Greatest sideways deflection of the Ag flux in a tin grain

Problem

Ag drifts by electromigration through one β-Sn grain of a solder joint at T = 398.15 K (125 °C). The current density is j = 10⁴ A/cm².

Model: the grain is unbounded and isothermal, and Ag is a dilute solute of uniform number density n. Its diffusivity tensor D has the value Dc along the c axis and Da in every direction normal to c. The resistivity ρ and the effective charge number, of magnitude Z, are scalars. The force on an Ag atom points along the electron flow and has magnitude Zeρj, with e the elementary charge. The flux is linear in the force.

The following parameters are assumed, so all numerical results are those of the model:

Dc = 10⁻⁹ cm²/s
Da = 2 × 10⁻¹¹ cm²/s
n = 10¹⁹ cm⁻³
ρ = 1.5 × 10⁻⁷ Ω·m
Z = 5

(a) Find the force and the flux when the force lies along c, and when it is normal to c.
(b) Find the direction of the flux when the force is tilted by θ = 30° from c.
(c) Find the greatest angle between force and flux, and the tilt at which it occurs.
(d) Find the flux at that tilt. Is its sideways component greatest there?
(e) For which tilts does the sideways component exceed the forward one?

Solution

Conventions. F (force) and J (atomic flux) are vectors. Take z along c and x normal to c, in the plane of c and F. Choose the senses of the axes so that F = |F|(sin θ, cos θ) in (x, z) components, with 0 ≤ θ ≤ 90°. The flux makes the angle β with c. The deflection δ = θ − β is positive when the flux is turned from the force toward c.

(a) Flux law

With a mobility tensor M, J = −D∇n + nMF. In equilibrium in a potential U, F = −∇U and n ∝ exp(−U/kT), where k is Boltzmann's constant. Then ∇n = nF/kT, and J = 0 for every direction of F requires M = D/kT (Einstein relation).

For the uniform n of the problem, J = nDF/kT, or

Jx = G Da sin θ,  Jz = G Dc cos θ,  G = n|F|/kT.  (1)

Numbers:

ρj = 15 V/m
|F| = 5 × (1.602 × 10⁻¹⁹ C) × (15 V/m) = 1.20 × 10⁻¹⁷ N
kT = 5.50 × 10⁻²¹ J
|F|/kT = 2190 m⁻¹ = 21.9 cm⁻¹
G = (10¹⁹ cm⁻³) × (21.9 cm⁻¹) = 2.19 × 10²⁰ cm⁻⁴

Force along c: |J| = G Dc = 2.19 × 10¹¹ cm⁻² s⁻¹.
Force normal to c: |J| = G Da = 4.37 × 10⁹ cm⁻² s⁻¹.
In both cases (1) gives a flux parallel to the force.

(b) Direction of the flux

Put r = Da/Dc = 0.0200. Dividing the components in (1),

tan β = r tan θ.  (2)

At θ = 30°, β = 0.662° and δ = 29.3°.

(c) Greatest deflection

Project J on the forward unit vector (sin θ, cos θ) and on the sideways unit vector (−cos θ, sin θ):

J∥ = G(Da sin²θ + Dc cos²θ),
J⊥ = G(Dc − Da) sin θ cos θ.  (3)

Since J∥ > 0, |δ| < 90°. With t = tan θ,

tan δ = J⊥/J∥ = (1 − r)t/(1 + rt²).  (4)

From (1 − t√r)² ≥ 0 follows 1 + rt² ≥ 2t√r, with equality at t = 1/√r. Hence |tan δ| ≤ |1 − r|/(2√r). For Da ≠ Dc the greatest |δ|, called δmax, is reached at the tilt θ* given by

tan θ* = √(Dc/Da),  (5)

and tan δmax = |Dc − Da|/(2√(Da Dc)). Because (Dc − Da)² + 4 Da Dc = (Dc + Da)²,

sin δmax = |Dc − Da|/(Dc + Da).  (6)

G has cancelled: both angles depend on the ratio Dc/Da alone. By (2) and (5), tan β* = √(Da/Dc) = 1/tan θ*, so the flux then lies at β* = 90° − θ*.

Numbers:

tan θ* = 7.07, so θ* = 82.0° and β* = 8.05°
sin δmax = (9.80 × 10⁻¹⁰ cm²/s)/(1.02 × 10⁻⁹ cm²/s) = 0.961
δmax = 73.9°

At this tilt a flux line moves 3.46 µm sideways for each micrometre that it advances along the force.

The deflection in the model grain (Dc/Da = 50) at first nearly equals the tilt, because the flux stays close to c, then peaks at δmax = 73.9° for θ* = 82.0° and drops steeply to zero at θ = 90°. The curves show δ against θ from (4), for this grain and for two smaller ratios Dc/Da. With weaker anisotropy the peak is lower and moves toward θ = 45°.

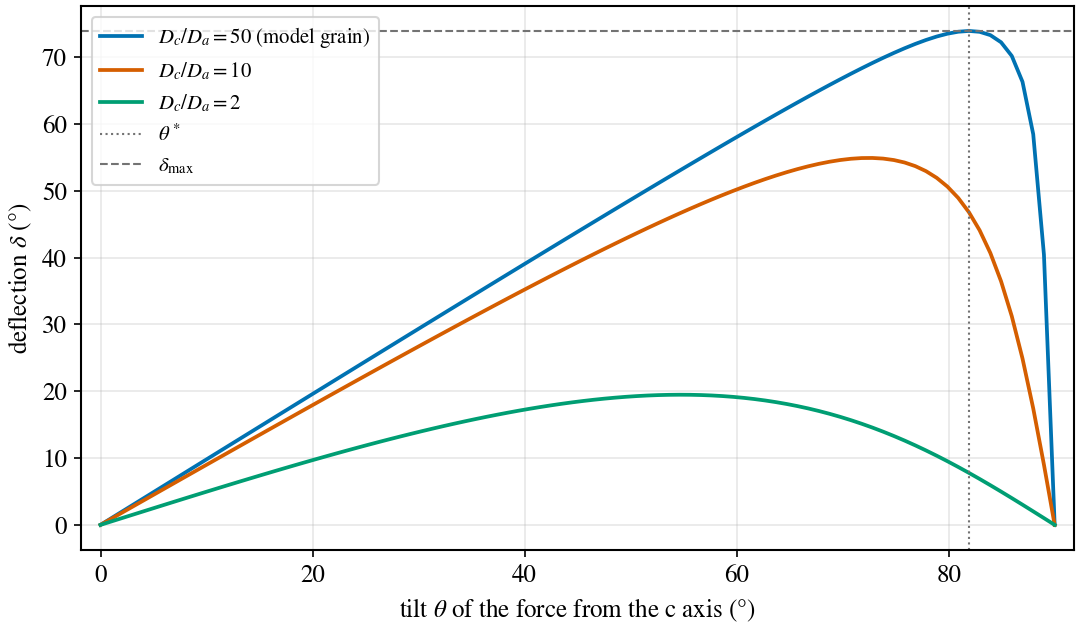

(d) Size of the flux

By (5), sin²θ* = Dc/(Dc + Da) and cos²θ* = Da/(Dc + Da). Insert these in (1) and (3):

|J| = G√(Da Dc) = 3.09 × 10¹⁰ cm⁻² s⁻¹
J∥ = 2G Da Dc/(Dc + Da) = 8.57 × 10⁹ cm⁻² s⁻¹
J⊥ = G(Dc − Da)√(Da Dc)/(Dc + Da) = 2.97 × 10¹⁰ cm⁻² s⁻¹

By (3), J⊥ ∝ sin 2θ, so the sideways component peaks at θ = 45° and not at θ*. Its peak value is

G(Dc − Da)/2 = 1.07 × 10¹¹ cm⁻² s⁻¹,

which is 3.61 times the value at θ*. The deflection at 45° is smaller than δmax: (4) gives tan δ = (Dc − Da)/(Dc + Da), or δ = 43.9°. Between 45° and θ* the angle keeps growing because J∥ falls by a larger factor than J⊥.

(e) Sideways flux larger than forward flux

For Dc > Da, J⊥ > J∥ means tan δ > 1. By (4) this is

rt² − (1 − r)t + 1 < 0.

Such tilts exist if δmax > 45°, which by (6) requires Dc/Da > 3 + 2√2. Here Dc/Da = 50, so the condition is met. The limits are the roots

t± = [1 − r ± √((1 − r)² − 4r)]/(2r),

namely t₋ = 1.04 and t₊ = 48.0. In the model grain, Ag therefore moves faster across the force than along it for 46.2° < θ < 88.8°.